## Specularity and reflection in films whose grains scale with thickness

### Model and statement

A metal film fills $0<z<d$ and carries current along $x$ in a uniform field. The conduction electrons are degenerate, with a spherical Fermi surface, speed $v$ and direction $\mathbf u=(u_x,u_y,u_z)$. Angle brackets denote the average over all directions. Three kinds of collision act independently.

* **Bulk collisions** occur at rate $1/\tau$ and randomise the direction. The bulk mean free path is $\lambda=v\tau$, and the bulk resistivity is $\rho_0=1/\sigma_0$.
* **Surface collisions** are specular with probability $p$ and diffuse with probability $1-p$. Both surfaces have the same $p$, independent of angle.
* **Grain boundaries** are planes normal to $x$ with mean spacing $D$. They reverse $u_x$ and leave $u_y,u_z$ unchanged. Their reversal rate is that of the Mayadas–Shatzkes model,
$$F=\frac{\alpha}{2\tau|u_x|},\qquad \alpha=\frac{\lambda}{D}\,\frac{R}{1-R},\qquad 0\le R<1 .$$
This rate defines the reflection parameter $R$ used here.

The grain size follows the thickness, $D=cd$, and $c,p,R,\lambda,\rho_0$ are the same for every film of the series. Write
$$\varepsilon=\frac{\lambda}{d},\qquad a=\frac{R}{c(1-R)},\qquad \alpha=\varepsilon a .$$

**Result.** As $\varepsilon\to0$,
$$\frac{\rho}{\rho_0}=1+\frac{\lambda}{d}\,K+O(\varepsilon^2),\qquad K=\frac{3(1-p)}{8}+\frac{3R}{2c(1-R)} .$$
Within this leading law, a thickness series determines $K$ (once $\lambda$ is known) but does not determine $p$ and $R$ separately.

### First derivation: the kinetic equation

**Equation.** Let the electron charge be $-e$, the field $\mathcal E$, and the distribution $f_0+g$. Reflection $x\to-x$ combined with reversal of the field leaves the problem unchanged, so $g$ is odd in $u_x$. Reversal of $u_x$ at rate $F$ therefore contributes $F[g(-u_x)-g(u_x)]=-2Fg$, and the bulk term is $-g/\tau$. In the steady state, to first order in $\mathcal E$,
$$v u_z\frac{\partial g}{\partial z}+\left(\frac1\tau+2F\right)g=e\mathcal E v u_x\frac{\partial f_0}{\partial \epsilon},$$
where $\epsilon$ is the electron energy. Setting $g=e\mathcal E\tau v u_x(\partial f_0/\partial \epsilon)\,h$ gives
$$\lambda u_z\frac{\partial h}{\partial z}+w h=1,\qquad w=1+\frac{\alpha}{|u_x|}.$$
In the bulk without grain boundaries $h=1$ and $\langle u_x^2\rangle=1/3$. Hence the thickness-averaged conductivity is
$$\frac{\sigma}{\sigma_0}=3\langle u_x^2\,\bar h\rangle,\qquad \bar h=\frac1d\int_0^d h\,dz .$$

**Boundary condition.** Diffusely reflected electrons leave isotropically. An isotropic part is even in $u_x$ and so contributes nothing to $g$. At $z=0$ this leaves $h(0,u_z)=p\,h(0,-u_z)$ for $u_z>0$. Mirror symmetry about the midplane gives $h(0,-u_z)=h(d,u_z)$.

**Solution.** For $u_z>0$ the general solution is
$$h=\frac1w\left[1-A\,e^{-wz/(\lambda u_z)}\right].$$
With $b=wd/(\lambda u_z)$, the boundary condition reads $1-A=p(1-Ae^{-b})$, so
$$A=\frac{1-p}{1-pe^{-b}} .$$
Averaging over the thickness gives
$$\bar h=\frac1w\left[1-\frac{(1-p)(1-e^{-b})}{b\,(1-pe^{-b})}\right].$$
Directions with $u_z<0$ give the same average when $u_z$ is replaced by $|u_z|$. Therefore
$$\frac{\sigma}{\sigma_0}=3\left\langle\frac{u_x^2}{w}\right\rangle-3(1-p)\,\varepsilon\left\langle\frac{u_x^2|u_z|}{w^2}\,\frac{1-e^{-b}}{1-pe^{-b}}\right\rangle .$$

**Expansion.** For $p<1$,
$$\frac{1-e^{-b}}{1-pe^{-b}}=1-\frac{(1-p)e^{-b}}{1-pe^{-b}},$$
and the subtracted term lies between 0 and $e^{-b}\le e^{-1/\varepsilon}$. For $p=1$ the whole surface term vanishes. In the grain term,
$$\frac{u_x^2}{w}=u_x^2-\alpha|u_x|+\frac{\alpha^2}{w},\qquad 0\le\frac{\alpha^2}{w}\le\alpha^2 .$$
In the surface term, $1-2\alpha/|u_x|\le w^{-2}\le1$, so replacing $w^{-2}$ by 1 changes the result by $O(\varepsilon\alpha)$. The two averages needed are
$$\langle|u_x|\rangle=\frac12,\qquad \langle u_x^2|u_z|\rangle=\int_0^1\mu\,\frac{1-\mu^2}{2}\,d\mu=\frac18 .$$
Consequently
$$\frac{\sigma}{\sigma_0}=1-\frac{3\alpha}{2}-\frac{3(1-p)\varepsilon}{8}+O(\varepsilon^2)=1-\varepsilon K+O(\varepsilon^2),$$
and taking the reciprocal gives the stated film law.

**Inseparability.** Differentiating the leading law gives
$$\frac{\partial(\rho/\rho_0)}{\partial p}=-\frac{3\lambda}{8d},\qquad
\frac{\partial(\rho/\rho_0)}{\partial R}=\frac{3\lambda}{2cd(1-R)^2}.$$
Their ratio, $-4/[c(1-R)^2]$ for the second over the first, does not contain $d$. The two columns of the sensitivity matrix are proportional for any number of thicknesses. Its rank is one, and the least-squares normal matrix for $(p,R)$ is singular.

### Second derivation: the memory of the velocity

**Starting point.** For independent degenerate electrons, the Kubo formula gives the thickness-averaged conductivity as
$$\sigma=e^2N_F\int_0^\infty\langle v_x(0)v_x(t)\rangle\,dt,$$
where $N_F$ is the density of states at the Fermi energy per volume, both spins included. The average covers starting directions, starting heights spread uniformly over the film, and collision histories. Diffuse re-emission follows the cosine law, which preserves this uniform ensemble. No distribution function has to be found; it is enough to count how electrons lose their initial $v_x$.

**Bulk and grain boundaries.** A bulk collision leaves a mean $v_x$ of zero, so the memory carries a factor $e^{-t/\tau}$. Grain boundaries reverse the sign of $v_x$ at rate $F$ without changing $|u_x|$. If $m$ reversals have occurred, the sign is $(-1)^m$. The Poisson average of this sign is $e^{-2Ft}=e^{-y}$, with $y=\alpha x/|u_x|$ and $x=t/\tau$.

**Surfaces.** Specular reflection preserves $u_x$ and $|u_z|$, while diffuse reflection erases the memory. After $N$ surface encounters the surviving fraction is $p^N$. Unfold the specular path into a straight line through a stack of film images. In time $t$ this line covers $s=\varepsilon x|u_z|$ film thicknesses. For $s=n+f$, with integer $n$ and $0\le f<1$, a uniformly distributed start gives $n$ encounters with probability $1-f$ and $n+1$ with probability $f$. The mean survival is
$$S(s)=p^n\left[1-(1-p)f\right],$$
and the mean number of encounters is $s$. Combining the factors,
$$\frac{\sigma}{\sigma_0}=3\left\langle u_x^2\int_0^\infty e^{-x}e^{-y}S(s)\,dx\right\rangle .$$

**First-order loss.** The product of survival factors can be rearranged exactly:
$$e^{-y}S=1-y-(1-p)s+\left[e^{-y}-1+y\right]+\left[S-1+(1-p)s\right]+(1-e^{-y})(1-S).$$
The last three terms do not affect first order:

* The first bracket lies between 0 and $y^2/2$. Multiplied by $u_x^2$, this bound is $\alpha^2x^2/2$.
* The second bracket vanishes for $s\le1$. For $s>1$ it lies between 0 and $(1-p)s$, because $p^N\ge1-(1-p)N$ and $S\le1$. Since $s>1$ requires $x>1/\varepsilon$, the factor $e^{-x}$ makes its contribution exponentially small in $1/\varepsilon$.
* The final product is at most $y(1-p)s$. Multiplied by $u_x^2$, this is proportional to $\alpha\varepsilon x^2$.

With $\int_0^\infty xe^{-x}dx=1$, the remaining terms give
$$\frac{\sigma}{\sigma_0}=1-3\alpha\langle|u_x|\rangle-3(1-p)\varepsilon\langle u_x^2|u_z|\rangle+O(\varepsilon^2).$$
The averages can be taken with spherical angles about $x$. The first is $\int_0^1\mu\,d\mu=1/2$. For the second, $|u_z|=\sqrt{1-\mu^2}\,|\cos\varphi|$ and the azimuthal mean of $|\cos\varphi|$ is $2/\pi$, so
$$\langle u_x^2|u_z|\rangle=\frac2\pi\int_0^1\mu^2\sqrt{1-\mu^2}\,d\mu=\frac2\pi\cdot\frac{\pi}{16}=\frac18 .$$
The same $K$ follows.

**Inseparability.** During one bulk lifetime, the leading memory losses at surfaces and at grain boundaries are both proportional to $1/d$. The resistivity records their sum. All pairs on the curve
$$p=1-\frac{8}{3}\left[K-\frac{3R}{2c(1-R)}\right]$$
within $0\le p\le1$, $0\le R<1$ therefore give the same leading resistivity at every thickness.

### What each route assumes

Both routes use the model stated at the start: a spherical Fermi surface, a uniform field, an angle-independent $p$, the given reversal rate $F$, and thickness-independent $c,p,R,\lambda,\rho_0$. Both take $\varepsilon\to0$ at fixed $a$.

The first route assumes that a linear, steady kinetic equation holds at each height. It uses an isotropic diffuse part at the surface and mirror symmetry to close the solution.

The second route assumes the Kubo formula, a stationary uniform ensemble, and statistically independent bulk and grain-boundary events. It replaces the boundary-value problem by a count of encounters.

The routes can be compared before expansion. For one direction, summing the second route over successive film crossings gives
$$\int_0^\infty e^{-wx}S\,dx=\frac{1}{\varepsilon|u_z|}\sum_{n=0}^{\infty}p^ne^{-nb}\int_0^1e^{-bf}[1-(1-p)f]\,df=\bar h,$$
with $b=w/(\varepsilon|u_z|)$. This is the average found from the kinetic equation.

### A model cobalt film

Consider a model of cobalt films with $c=0.8$ and an assumed mean free path of 10 nm. Let the fitted slope of $\rho$ against $1/d$, divided by the intercept $\rho_0$, be an assigned reading of 8 nm. This length equals $\lambda K$, so $K=0.800$. The numbers belong to the model, not to cobalt.

The table lists three pairs on the curve of equal $K$. The last column uses the unexpanded conductivity of the first derivation.

| $p$ | $R$ | leading $\rho/\rho_0$, $d=200$ nm | leading $\rho/\rho_0$, $d=400$ nm | unexpanded $\rho/\rho_0$, $d=200$ nm |
|---|---|---|---|---|
| 0 | 0.185 | 1.0400 | 1.0200 | 1.04012 |
| 1/2 | 0.246 | 1.0400 | 1.0200 | 1.03976 |
| 1 | 0.299 | 1.0400 | 1.0200 | 1.03958 |

Fully diffuse and fully specular surfaces fit the leading law equally well. At 200 nm their unexpanded resistivities differ by 0.054 percent of $\rho_0$.

### The order at which the degeneracy ends

The difference in the last column comes from terms beyond the leading law. Keeping the next terms in the two averages, with $\langle|u_xu_z|\rangle=2/(3\pi)$, gives
$$\frac{\sigma}{\sigma_0}=1-\varepsilon K+\varepsilon^2\left[3a^2+\frac{4(1-p)a}{\pi}\right]+o(\varepsilon^2).$$
The coefficient of $\varepsilon^2$ in $\rho/\rho_0$ is therefore
$$\Gamma=K^2-3a^2-\frac{4(1-p)a}{\pi}.$$
At fixed $K$, $1-p=\frac{8}{3}\left(K-\frac{3a}{2}\right)$, so
$$\Gamma=K^2-\frac{32Ka}{3\pi}+\left(\frac{16}{\pi}-3\right)a^2 .$$
The derivative $d\Gamma/da$ increases with $a$. At the upper limit of $a$, where $3a/2=K$ and $p=1$, it equals $K[32/(3\pi)-4]<0$. Thus, for $K>0$, $\Gamma$ decreases along the entire allowed curve. Within this model, the curvature in $1/d$ distinguishes pairs that the leading slope cannot.

### Separation by a second grain-size ratio

The leading law itself can separate the parameters if a second series has a different ratio $c_2$ but the same $p,R,\lambda$. Let $c_1$ denote the first ratio, and $K_1,K_2$ the two slope coefficients. Subtracting the two expressions for $K$ eliminates $p$:
$$\frac{R}{1-R}=\frac{2(K_2-K_1)}{3(1/c_2-1/c_1)} .$$
For the model film, take $c_2=0.5$ and an assigned second slope-to-intercept length of 11.6 nm. Then $R=0.242$, and the curve for $K_1$ gives $p=0.467$. The second ratio supplies the independent equation that additional thicknesses at fixed $c$ do not supply at leading order.

Which pairs $(p,R)$ does each series allow, and where do the two series agree? The curves show the pairs that give the assigned slope-to-intercept lengths, 8 nm for $c_1=0.8$ and 11.6 nm for $c_2=0.5$, with $\lambda=10$ nm in both series. Each curve alone runs from fully diffuse to fully specular surfaces, but the two cross only once, at the marked values of $p$ and $R$.

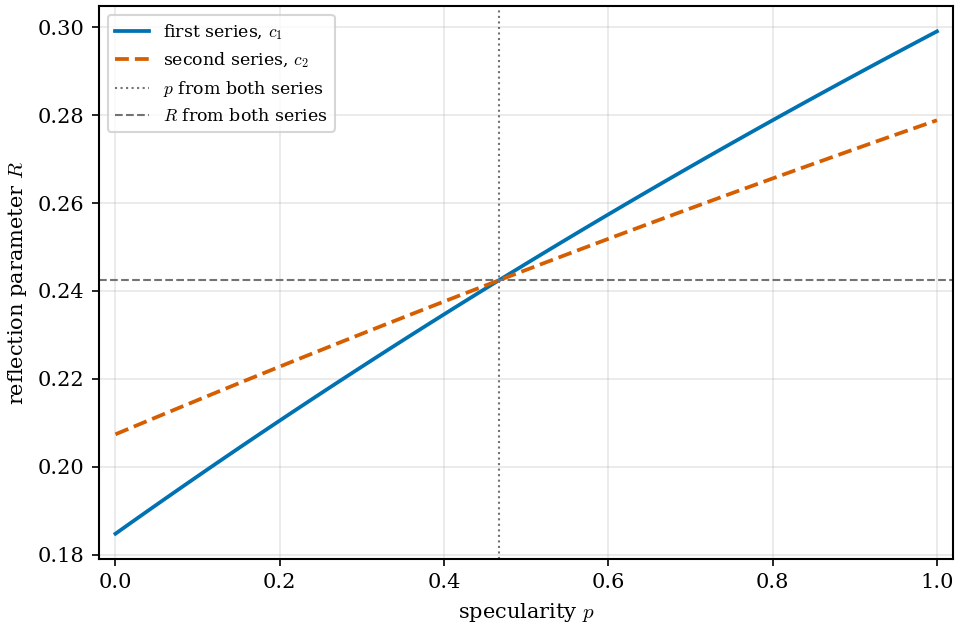

